Bottom-plate efficiency limit of a 3:1 switched-capacitor converter

PROBLEM

A 3:1 step-down converter uses two equal metal-insulator-metal flying capacitors. Each bottom plate has a parasitic capacitance to ground. Find the smallest ratio of loss to output power that can be reached by choosing the switching frequency, and the corresponding efficiency.

PREMISES AND CONVENTIONS

(a) Each flying capacitor has capacitance C₀, and C = 2C₀ is the total. The parasitic capacitance of each bottom plate is αC₀, with constant α > 0. Top plates have no parasitic capacitance.

(b) The input voltage Vin and the output voltage V are constant during a cycle. The load draws the average current I > 0, so the output power is Pout = VI.

(c) The switching frequency f counts full cycles of two phases:
Phase A: input, C1, C2 and output are in series, with both top plates towards the input.
Phase B: both top plates are connected to the output and both bottom plates to ground.

(d) Each phase lasts until all currents have stopped. This is the slow limit.

(e) Two losses are counted: the charge-transfer loss, calculated with α = 0, and the parasitic loss, calculated with each flying capacitor held at V. Gate-drive, leakage and control losses are set to zero. Step 5 shows in what sense these two terms represent the complete circuit.

STEP 1. SLOW-LIMIT RESISTANCE

Set α = 0. At the end of phase B each flying capacitor is at V. In phase A the same charge q passes through both. Being equal, they end at equal voltages, (Vin − V)/2 each. Hence

q = C₀[(Vin − V)/2 − V] = (3/2)C₀(Vin/3 − V).

The output receives q in phase A. In phase B each capacitor returns to V and delivers q, which adds 2q. The output therefore receives 3q per cycle:

I = 3qf = (9/2)C₀f(Vin/3 − V) = (9/4)Cf(Vin/3 − V).

This is the law of a source Vin/3 with series resistance

R = 1/(MCf), M = 9/4.

The input supplies q per cycle, so its average current is I/3. The charge-transfer loss is the input power minus the output power:

P₁ = VinI/3 − VI = I(Vin/3 − V) = I²R = I²/(MCf).

STEP 2. PARASITIC LOSS

Hold each flying capacitor at V, as premise (e) states. In phase B both bottom plates are at 0. In phase A the bottom plate of C2 is at V, and that of C1 is higher by the voltage of C2, at twice V.

A parasitic capacitance Cp charged from 0 to U by a constant effective source U takes the charge CpU and the energy CpU². Half of this energy is dissipated during charging. The other half is stored, and it is dissipated when the plate is connected to ground. The loss per cycle is thus CpU².

With Cp = αC₀, and with U equal to V for C2 and to twice V for C1, the sum is

P₂ = f αC₀(V² + 4V²) = 5αC₀fV² = kCfV², k = 5α/2.

STEP 3. MINIMUM OF THE LOSS RATIO

Let φ = (P₁ + P₂)/Pout. Division by VI gives

φ = I/(MCfV) + kCfV/I.

Define the dimensionless variable x = CfV/I > 0. Then

φ(x) = 1/(Mx) + kx.

Completing the square gives

φ(x) = 2√(k/M) + [√(kx) − 1/√(Mx)]².

The cross term of the square is −2√(k/M), which cancels the first term, so the identity holds. The square is non-negative and vanishes when kx = 1/(Mx). Therefore

x* = 1/√(kM), φmin = 2√(k/M).

At given V, I and C, this point is reached at the frequency

f* = I/(CV√(kM)).

C and I enter f* but not φmin. A larger load current requires a proportionally higher frequency, and a larger capacitance a proportionally lower one. The result requires that f* be available and that the phases still settle at f*.

At the minimum the two losses are equal, each being √(k/M) times the output power. In particular IR/V = √(k/M), so the required input voltage is

Vin = 3(V + IR) = 3[1 + √(k/M)]V.

The same minimum holds if Vin is prescribed instead of V. From V = Vin/3 − I/(MCf), multiplication by Cf/I gives x = CfVin/(3I) − 1/M. As f rises from the value at which V = 0, x takes every positive value, including x*.

STEP 4. EFFICIENCY AND THE 3:1 RESULT

The input power is Pout(1 + φ), so the efficiency is η = 1/(1 + φ). It decreases with φ, and its maximum is

ηmax = 1/[1 + 2√(k/M)].

For the 3:1 circuit, k/M = (5α/2)/(9/4) = 10α/9, and

φmin = (2/3)√(10α), ηmax = 1/[1 + (2/3)√(10α)].

STEP 5. CHECK AGAINST THE COMPLETE CHARGE BALANCE

Now keep the parasitic capacitances in the circuit and let the flying-capacitor voltages change. Measure voltages in units of V and charges in units of C₀V. Write Vin/V = 3 + δ, and let y be the voltage of the node between C1 and C2 at the end of phase A. Both capacitors start phase A at voltage 1, and both parasitic capacitances start empty. The charges passing through C1 and C2 are

q₁ = (3 + δ − y) − 1 = 2 + δ − y,
q₂ = (y − 1) − 1 = y − 2.

The middle node keeps the charge αy, so q₁ − q₂ = αy. Substitution gives

y = (4 + δ)/(2 + α).

The input supplies q₁. In phase A the output receives q₂ less the charge α taken by the bottom plate of C2. In phase B it receives q₁ + q₂. The net output charge is

Q = q₁ + 2q₂ − α = δ − 2 − α + y.

For Q > 0, the complete loss ratio is

ρ = [(3 + δ)q₁ − Q]/Q.

Insert q₁ and y into the numerator:

(3 + δ)q₁ − Q = δ² + 4δ + 8 + α − (4 + δ)²/(2 + α).

Put δ = s√α with fixed s > 0 and let α → 0. Since 1/(2 + α) = 1/2 − α/4 + O(α²), the numerator becomes α(s²/2 + 5) plus terms of higher order, and Q becomes (3/2)s√α plus terms of higher order. Hence

ρ/√α → (s²/2 + 5)/[(3/2)s] = s/3 + (10/3)/s.

The two-term model gives the same function. There δ = 3IR/V = 3/(Mx), so x = 4/(3δ), and

φ = δ/3 + 10α/(3δ) = √α[s/3 + (10/3)/s].

The two-term loss is therefore the leading term of the complete balance as α → 0 at fixed s. Its minimum lies at s = √10, where φ/√α = 2√10/3, in agreement with step 4.

STEP 6. NUMERICAL ILLUSTRATION

Take a model converter with V = 1 V, I = 10 mA and total flying capacitance C = 2 nF. The parasitic ratio of its metal-insulator-metal capacitors is assumed to be α = 0.1 %.

Coefficients: M = 9/4 and k = 5α/2 = 0.00250.

Optimum frequency: f* = I/(CV√(kM)) = 66.7 MHz.

Slow-limit resistance: R = 1/(MCf*) = 3.33 Ω.

Required input voltage: Vin = 3(V + IR) = 3.10 V.

Charge-transfer loss: P₁ = I²R = 0.333 mW.

Parasitic loss: P₂ = kCf*V² = 0.333 mW.

Output power: Pout = VI = 10 mW.

Minimum loss ratio: φmin = 2√(k/M) = 6.67 %.

Maximum efficiency: ηmax = 1/(1 + φmin) = 93.8 %.

At the same Vin, V, C and f, the complete balance of step 5 gives a load current of 9.87 mA and a loss ratio of 6.89 %. This ratio is larger than the two-term value, because the complete balance contains the terms of higher order in √α.

The ratio of loss to output power in the two-term model is plotted against the switching frequency, with V = 1 V, I = 10 mA, C = 2 nF and α = 0.1 % held fixed and Vin adjusted to 3(V + IR) at each frequency. The charge-transfer part falls and the parasitic part rises with frequency, and the total is smallest where they cross, at f* = 66.7 MHz.

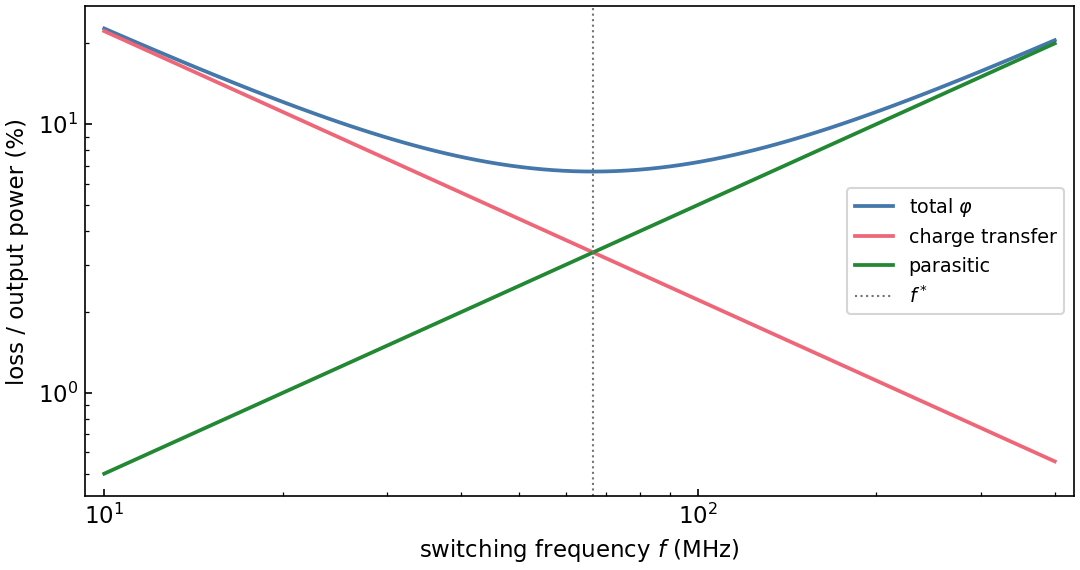

ANSWER

With the two losses of premise (e), φmin = 2√(k/M), independent of C and I. For this 3:1 converter φmin = (2/3)√(10α), which is 6.67 % for the assumed α.